Tip-in limit of a parallel plate free to tilt

A spring-mounted plate drawn towards an electrode can lose its balance by translation, which is called pull-in, or by rotation, which is called tip-in. Both limits follow from one potential energy. We find the capacitance of the tilted plate, build the energy for voltage drive and for charge drive, and read the limits from its second derivatives.

1. Premises and conventions

Geometry. A rigid, conducting, rectangular plate has length L, width W and area A = LW. It faces a fixed, flat electrode of the same outline. With no drive the two are parallel and a distance g apart. The coordinate s runs along the length, from −L/2 to L/2, with its origin at the centre of the plate.

Motion. The plate has two degrees of freedom. Its centre moves towards the electrode by a distance x, and it tilts by an angle θ about the centre line that runs across its width. The angle is small, so that the point s moves by x + sθ. A positive θ thus lowers the end at s = L/2. With the gap at the centre written as

d = g − x,

the local gap is d − sθ. The plate is clear of the electrode as long as |θ|L/2 < d. Tilt about the other centre line is added in Section 9.

Suspension. The springs are linear, with vertical stiffness k (force per displacement) and tilt stiffness kₜ (torque per radian). The suspension is centred: a force at the centre of the plate produces no tilt, and a pure torque produces no displacement of the centre. The elastic energy therefore has no term in xθ:

Uₛ = ½kx² + ½kₜθ².   (1)

Field. The gap has a uniform permittivity ε and is small compared with L and W. Each surface element is treated as a parallel-plate capacitor with its own local gap, and fringing fields are left out of the model. The plate is an equipotential, at a voltage V relative to the electrode. The capacitance between the two is C, and the charge on it is q = CV. We take V and q as positive.

Drive. Under voltage control an ideal source holds V fixed while the plate moves. Under charge control a total charge Q is placed on the drive node and stays fixed while the plate moves. The node may have a constant parasitic capacitance Cₚ in parallel with C, so that Q = (C + Cₚ)V. Ideal charge control means Cₚ = 0, and then Q = q.

Stability. The drive is raised quasi-statically from zero, and the springs and the field supply all the forces. An equilibrium is stable if the matrix of second derivatives of the total potential energy is positive definite (the Lagrange–Dirichlet theorem). It is unstable if that matrix has a negative eigenvalue.

The results below hold within these premises.

2. Capacitance of the tilted plate

A strip of length ds and width W has the capacitance εW ds/(d − sθ). All strips share one voltage, so their capacitances add. With the integral taken from −L/2 to L/2,

C = εW ∫ ds/(d − sθ) = (εW/θ) ln[(d + θL/2)/(d − θL/2)].   (2)

Define t = θL/(2d), the drop of the lower end relative to the centre, divided by the central gap. The plate is clear for |t| < 1. Since ln[(1 + t)/(1 − t)] = 2 artanh t, equation (2) becomes

C = (εA/d) (artanh t)/t.   (3)

The stability of the level plate depends on C up to second order in θ. To get these terms, expand the integrand of (2) as a geometric series, which converges for |t| < 1:

1/(d − sθ) = (1/d) [1 + sθ/d + s²θ²/d² + …].

Averaged over the length, the odd powers of s give zero and s² gives L²/12. Hence

C = (εA/d) [1 + L²θ²/(12d²) + O(θ⁴)].   (4)

A tilt of either sign raises the capacitance, because the lowered half gains more than the raised half loses.

Now differentiate (4), noting that d decreases as x increases, and set θ = 0. For the level plate, where C = εA/d, the derivatives are

∂C/∂x = C/d,   ∂²C/∂x² = 2C/d²,   (5)

∂C/∂θ = 0,   ∂²C/∂x∂θ = 0,   ∂²C/∂θ² = CL²/(6d²).   (6)

3. One energy for both drives

Let Φ be the electrical part of the potential energy. Under charge control the node is isolated and exchanges no energy with a source. Φ is then the energy stored in the two capacitors:

Φ = Q²/[2(C + Cₚ)]   (charge control).   (7)

Under voltage control the source has to be counted as well. If a movement changes the capacitance by δC, the source delivers the charge V δC and gives up the energy V² δC, while the field gains ½V² δC. The net change is −½V² δC. Apart from a constant,

Φ = −½CV²   (voltage control).   (8)

In both cases Φ depends on x and θ through C alone. Write primes for derivatives with respect to C. Differentiating (7) gives −Q²/[2(C + Cₚ)²], which equals −½V², and differentiating (8) gives −½V² directly. So for both drives

Φ′ = −½V².   (9)

The drives differ in the second derivative:

Φ″ = V²/(C + Cₚ)   (charge control),   Φ″ = 0   (voltage control).   (10)

The total potential energy is U = Uₛ + Φ. Setting its two first derivatives to zero and using (9) gives the balance of forces and the balance of torques:

kx = ½V² ∂C/∂x,   kₜθ = ½V² ∂C/∂θ.   (11)

These equations contain the voltage that is present on the plate, and nothing about how it got there. The two drives therefore have the same set of equilibrium states (x, θ, V). They can differ in which of these states are stable, since stability involves Φ″.

4. The level equilibrium

By (6), θ = 0 satisfies the torque balance at any voltage. By (5), the force balance then reads

kx = F,   F = CV²/(2d) = εAV²/(2d²) = q²/(2εA),   (12)

where F is the electrostatic attraction. Solving for the plate charge, the voltage and the node charge that hold the plate at x gives

q = √(2εAkx),
V = d √(2kx/(εA)),
Q = (εA + Cₚd) √(2kx/(εA)).   (13)

At fixed q the force in (12) does not depend on the gap. Under ideal charge control there is thus one level equilibrium for each charge, with x proportional to Q², over the whole range 0 ≤ x < g. Whether the plate can stay there is decided by the second derivatives of U.

5. Stiffness of the level plate

Let each of a and b stand for x or θ. The chain rule, together with (9), gives

∂²U/∂a∂b = ∂²Uₛ/∂a∂b − ½V² ∂²C/∂a∂b + Φ″ (∂C/∂a)(∂C/∂b).   (14)

The first term is the stiffness of the springs. The second is the change of the electrostatic force or torque with position at constant voltage. The third accounts for the change in voltage that the movement causes, and it is the one term in which the kind of drive appears.

Take the mixed derivative first. Equation (1) has no cross term, and by (6) both ∂²C/∂x∂θ and ∂C/∂θ vanish at θ = 0. All three terms of (14) are zero, so the matrix is diagonal. Small translations and small tilts are independent, and the level plate is stable when the two diagonal elements

Kx = ∂²U/∂x²,   Kθ = ∂²U/∂θ²

are both positive.

For the tilt element, the third term of (14) is Φ″(∂C/∂θ)², which vanishes whatever the value of Φ″. Inserting (6) in the second term leaves

Kθ = kₜ − V²CL²/(12d²).

By (12), V²C/(2d) is the force F, and F equals kx. Therefore

Kθ = kₜ − FL²/(6d) = kₜ − kL²x/[6(g − x)].   (15)

The field acts as a negative torsion spring. Its strength grows with travel for two reasons: the force rises in proportion to x, and the remaining gap shrinks.

6. The tip-in limit

Define the dimensionless stiffness ratio

β = 6kₜ/(kL²).   (16)

Equation (15) then takes the form

Kθ/kₜ = 1 − x/[β(g − x)].   (17)

The ratio x/(g − x) rises monotonically from zero to infinity as x goes from 0 to g. Hence Kθ passes through zero at one displacement xₜ, being positive before it and negative after it. This is the tip-in limit:

xₜ/(g − xₜ) = 6kₜ/(kL²),   or   xₜ = gβ/(1 + β).   (18)

Because Φ″ dropped out of (15), the limit is the same for voltage control, for ideal charge control and for charge control with any Cₚ. For every finite kₜ it lies short of the electrode, at the remaining gap dₜ = g/(1 + β). Inserting xₜ and dₜ in (13) gives the plate charge and the voltage at the limit:

qₜ = √[2εAkgβ/(1 + β)],
Vₜ = √[2kg³β/(εA(1 + β)³)].   (19)

The node charge at the limit is Qₜ = qₜ + CₚVₜ.

The fraction xₜ/g depends on β alone. Multiplying k and kₜ by a common factor leaves it unchanged and raises qₜ and Vₜ by the square root of that factor. A uniformly stiffer suspension therefore needs more drive and gives no more travel.

The softening also acts before the limit is reached. A small additional torque M₀ tilts the plate, to first order, by θ = M₀/Kθ. This exceeds the tilt of the undriven plate by the factor kₜ/Kθ, which by (17) grows without bound as x approaches xₜ.

The distribution of charge shows why the drive makes no difference. The surface charge density is εV/(d − sθ). To first order in θ, neither C nor V changes under either drive, and the density is

σ = (q/A)(1 + sθ/d).

Charge flows within the conducting plate from the raised half to the lowered half. The term in s integrates to zero, so no charge passes through the terminal, and a circuit that fixes the total charge does not oppose this flow. The electrostatic pressure σ²/(2ε) is, to the same order,

p = (F/A)(1 + 2sθ/d).

Its torque about the centre line is

M = W ∫ ps ds = (F/A) W (2θ/d)(L³/12) = FL²θ/(6d).

This torque has the sign of θ and so acts to increase the tilt. It overcomes the restoring torque kₜθ when FL²/(6d) exceeds kₜ, which reproduces (15) and (18) from the forces.

7. Which limit comes first

The plate reaches xₜ in a stable state provided that Kx stays positive on the way. To find Kx, insert (5) in (14):

Kx = k − V²C/d² + Φ″C²/d².

By (12), V²C/d² = 2kx/d. Under voltage control Φ″ = 0, and

Kx = k(1 − 2x/d) = k(g − 3x)/(g − x).   (20)

This vanishes at x = g/3, the pull-in point under voltage control. By (13) the voltage there is √[8kg³/(27εA)].

Under charge control, (10) adds the term (2kx/d) C/(C + Cₚ). Using Cd = εA,

Kx = k[1 − (2x/d) Cₚ/(C + Cₚ)] = k [εA + Cₚ(g − 3x)]/(εA + Cₚd).   (21)

With the rest capacitance C₀ = εA/g, the numerator vanishes at the pull-in displacement

xₚ = (g/3)(1 + C₀/Cₚ).   (22)

As Cₚ tends to infinity, (21) turns into (20) and xₚ tends to g/3, so voltage control is included as a limiting case. For Cₚ ≤ C₀/2, equation (22) gives xₚ ≥ g, and there is no pull-in inside the gap. For ideal charge control, Kx = k at every displacement.

The sign of Kx also tells how the drive varies along the level equilibria. Taking logarithmic derivatives of (13) gives d(ln V)/dx = 1/(2x) − 1/d and d(ln Q)/dx = 1/(2x) − Cₚ/(εA + Cₚd). Each of these equals Kx/(2kx), with the Kx of the corresponding drive. The controlled quantity thus rises monotonically with x up to pull-in.

The stable travel is the smaller of xₜ and xₚ. There are three cases.

Voltage control. Tip-in comes first if β/(1 + β) < 1/3, that is, if β < 1/2. For β > 1/2 the plate pulls in at g/3 while it is still stable against tilt, and the limit (18) is not reached.

Ideal charge control. There is no pull-in, and tip-in sets the travel for every β.

Charge control with parasitic capacitance. For β ≤ 1/2, tip-in comes first at any finite Cₚ. For β > 1/2, the condition xₜ < xₚ reads 3β/(1 + β) < 1 + C₀/Cₚ, which rearranges to

Cₚ < C₀(1 + β)/(2β − 1).   (23)

Once (23) is met, a further reduction of Cₚ adds no stable travel.

Compared with the tip-in limit (18), which rises with β and is the same for every drive, the pull-in limits are independent of β and lie at g/3 for voltage control and, by (22), at g/2 and 2g/3 for charge control with Cₚ = 2C₀ and Cₚ = C₀. In the plot of x/g against β, the stable travel for each drive follows the tip-in curve until it meets that drive's pull-in line, at β = 1/2, 1 and 2 respectively. Beyond the crossing pull-in comes first, and a greater tilt stiffness adds no travel.

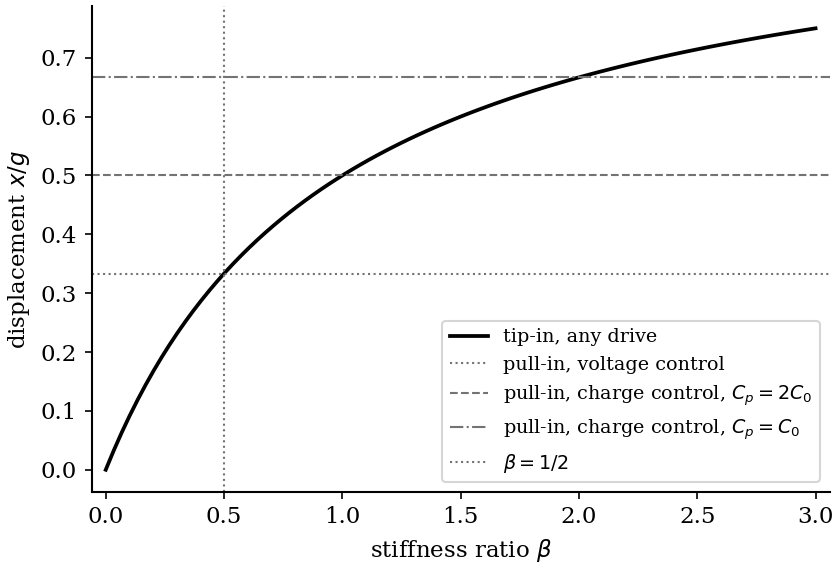

8. Beyond the limit

A negative Kθ shows that the level position is unstable. It leaves open whether the plate could settle at a finite tilt. To decide this, we solve (11) for θ ≠ 0 without expanding in θ. By symmetry it is enough to take θ > 0. Put t = tanh τ, so that τ runs from zero to infinity as the lower end approaches the electrode. Equation (3) then gives

q = εAVτ/(d tanh τ).   (24)

Differentiate (2) under the integral sign and substitute ξ = 2s/L. The force and the torque on the right-hand sides of (11) become the following integrals, taken from ξ = −1 to 1:

½V² ∂C/∂x = [εAV²/(4d²)] ∫ dξ/(1 − tξ)²,
½V² ∂C/∂θ = [εAV²L/(8d²)] ∫ ξ dξ/(1 − tξ)².

The first integral is 2/(1 − t²) = 2 cosh²τ. The second is (2/t²)[t/(1 − t²) − artanh t], which equals (sinh 2τ − 2τ)/tanh²τ. Eliminate V with (24), and write f = q²/(2εA). The force is then fP and the torque is (fL/3) R tanh τ, where

P = (sinh τ/τ)²,   R = 3(sinh 2τ − 2τ)/(4τ² tanh τ).   (25)

Both functions tend to 1 as τ tends to zero. For τ > 0, P exceeds 1 because sinh τ > τ. R exceeds 1 as well, because the power series of the hyperbolic sine gives sinh 2τ − 2τ > 4τ³/3, while tanh τ < τ.

The spring torque is kₜθ = (βkL²/6)(2d/L) tanh τ = (βkdL/3) tanh τ. After cancelling the nonzero factor tanh τ, the two balances (11) read

kx = fP,   βkd = fR.   (26)

Since x + d = g, these give kg = f(P + R/β). Introduce the weighted mean

N = (βP + R)/(1 + β),

which lies between P and R and so exceeds 1. Then f = kxₜ/N, and the second of (26) gives d = dₜR/N. Using f = q²/(2εA) for the charge and (24) for the voltage, the tilted equilibria satisfy

q/qₜ = 1/√N,   V/Vₜ = R tanh τ/(τ N^(3/2)).   (27)

The first ratio is less than 1. To show that the second is also less than 1, it is enough to show that R (tanh τ)/τ is smaller than both R^(3/2) and P^(3/2), because N is at least the smaller of R and P. The comparison with R^(3/2) follows from R > 1 and tanh τ < τ. By (25), the comparison with P^(3/2) is the statement

(3/4)(sinh 2τ − 2τ) < sinh³τ.

Both sides vanish at τ = 0. The derivative of the left side is 3 sinh²τ, and that of the right side is 3 sinh²τ cosh τ, which is larger for τ > 0. The statement follows.

Every tilted equilibrium therefore has q < qₜ and V < Vₜ, and hence also Q < Qₜ.

Now suppose that tip-in comes before pull-in and that the drive is raised above its value at the limit. There is no tilted equilibrium at this drive, as just shown. There is no level equilibrium with x ≤ xₜ either, since by Section 7 those need a smaller drive. Any level equilibrium with x > xₜ has Kθ < 0. The plate is left with no stable position clear of the electrode, so (18) marks the point at which it tips over.

9. Placing the springs

Let the suspension consist of vertical point springs of stiffness kᵢ, attached at positions sᵢ and transmitting no moment. Spring i is deflected by x + sᵢθ, so the elastic energy is

½ Σ kᵢ(x + sᵢθ)² = ½x² Σ kᵢ + xθ Σ kᵢsᵢ + ½θ² Σ kᵢsᵢ².

The suspension is centred if Σ kᵢsᵢ = 0. Comparison with (1) then gives k = Σ kᵢ and kₜ = kr², where r² = (Σ kᵢsᵢ²)/k. The length r is the root-mean-square lever arm, weighted by stiffness. Equations (16) and (18) become purely geometric:

β = 6r²/L²,   xₜ/g = 6r²/(L² + 6r²).   (28)

Springs spread uniformly along the length have r² = L²/12. They give β = 1/2 and xₜ = g/3, so charge control gains no travel over voltage control. Springs at the two ends have r = L/2 and give β = 3/2 and xₜ = 3g/5. No arrangement of such springs within the length of the plate does better, since r cannot exceed the largest |sᵢ|.

To stay level and stable at a chosen fraction u = x/g of the gap, the suspension needs β > u/(1 − u). For point springs this means

r > L √[u/(6(1 − u))].   (29)

For u > 1/3, equation (22) adds the requirement

Cₚ < C₀/(3u − 1).   (30)

Finally, release the second tilt. Let y run across the width from −W/2 to W/2, let φ be the angle of tilt in that direction, and let kφ be its stiffness. Take the suspension to be mirror-symmetric about both centre lines, so that the elastic energy has no cross terms. The local gap is now d − sθ − yφ. In the expansion that led to (4), the averages of s, y and sy vanish, and the average of y² is W²/12. To second order,

C = (εA/d) [1 + (L²θ² + W²φ²)/(12d²)].

The matrix of second derivatives is again diagonal. The steps of Section 5 apply to φ, with W in place of L and kφ in place of kₜ, and give a second ratio

βφ = 6kφ/(kW²).   (31)

The level plate first becomes unstable against tilt at the displacement (18) evaluated with the smaller of β and βφ.

10. Illustration: a charge-driven silicon piston mirror

Consider a model mirror whose dimensions are all assumed. The plate is taken to be rigid and conducting, with L = 200 µm and W = 150 µm. The rest gap is g = 3 µm, and ε is the vacuum permittivity. The rest capacitance is C₀ = 88.5 fF.

Four equal silicon beams hold the plate at its long edges, at s = ±80 µm and y = ±W/2. Each has an assumed length ℓ = 150 µm, width w = 4 µm and thickness h = 1.5 µm, and runs along a ⟨100⟩ direction. In the model each beam is clamped at its outer end, carries no electrostatic load, and meets the plate in an ideal sliding hinge that transmits vertical force only, with no moment and no axial force. The beams are then point springs in the sense of Section 9, and the results below belong to this model.

The compiled elastic constants of silicon are c₁₁ = 165.64 GPa and c₁₂ = 63.94 GPa (Oses 2018). Under uniaxial stress along a cube axis, the transverse stresses vanish when each transverse strain is −c₁₂/(c₁₁ + c₁₂) times the axial strain. Young's modulus along the beam is therefore

E = c₁₁ − 2c₁₂²/(c₁₁ + c₁₂) = 130 GPa.

By Euler–Bernoulli theory for small deflections, a slender cantilever loaded at its tip has the stiffness 3EI/ℓ³, with I = wh³/12. Each beam thus contributes Ewh³/(4ℓ³) = 0.130 N/m. The four together give k = 0.520 N/m and, with r = 80 µm, kₜ = 3.33 × 10⁻⁹ N m per radian.

Equations (16) and (31) give β = 0.960 and βφ = 3/2. The smaller is β, so the tilt along the length goes unstable first. By (18) and (19), the mirror under ideal charge control tips in at

xₜ = 1.47 µm, which is 49.0 % of the gap,

with the charge qₜ = 637 fC and the voltage Vₜ = 3.67 V. The table follows the level plate up to this point, using (13) and (17).

x/g | x (µm) | q (fC) | V (volts) | Kθ/kₜ
1/10 | 0.300 | 288 | 2.93 | 0.884
1/5 | 0.600 | 407 | 3.68 | 0.740
1/3 | 1 | 526 | 3.96 | 0.479
2/5 | 1.20 | 576 | 3.90 | 0.306
0.490 | 1.47 | 637 | 3.67 | 0

The charge rises throughout, whereas the voltage passes through its maximum of 3.96 V at x = g/3 and then falls. Since β > 1/2, the same mirror under voltage control would pull in at that maximum, after 1 µm. Charge control extends the travel by a factor of 1.47.

Now add an assumed parasitic capacitance Cₚ = 100 fF. Equation (22) puts pull-in at 1.89 µm, beyond the tip-in point. The travel is unchanged, and the node charge needed to reach the limit rises to Qₜ = 1000 fC. By (23), tip-in remains the limit for any Cₚ below 189 fF.

Moving the four attachments to the corners of the plate would raise the tip-in displacement to 3g/5 = 1.80 µm. A travel of 4g/5 = 2.40 µm requires, by (29) and its counterpart for the width, lever arms greater than 163 µm along the length and 122 µm across it. Both exceed the corresponding half-dimensions of the plate, so the springs would have to attach to rigid arms that reach beyond the electrode. By (30), the same travel also requires a parasitic capacitance below 63.2 fF.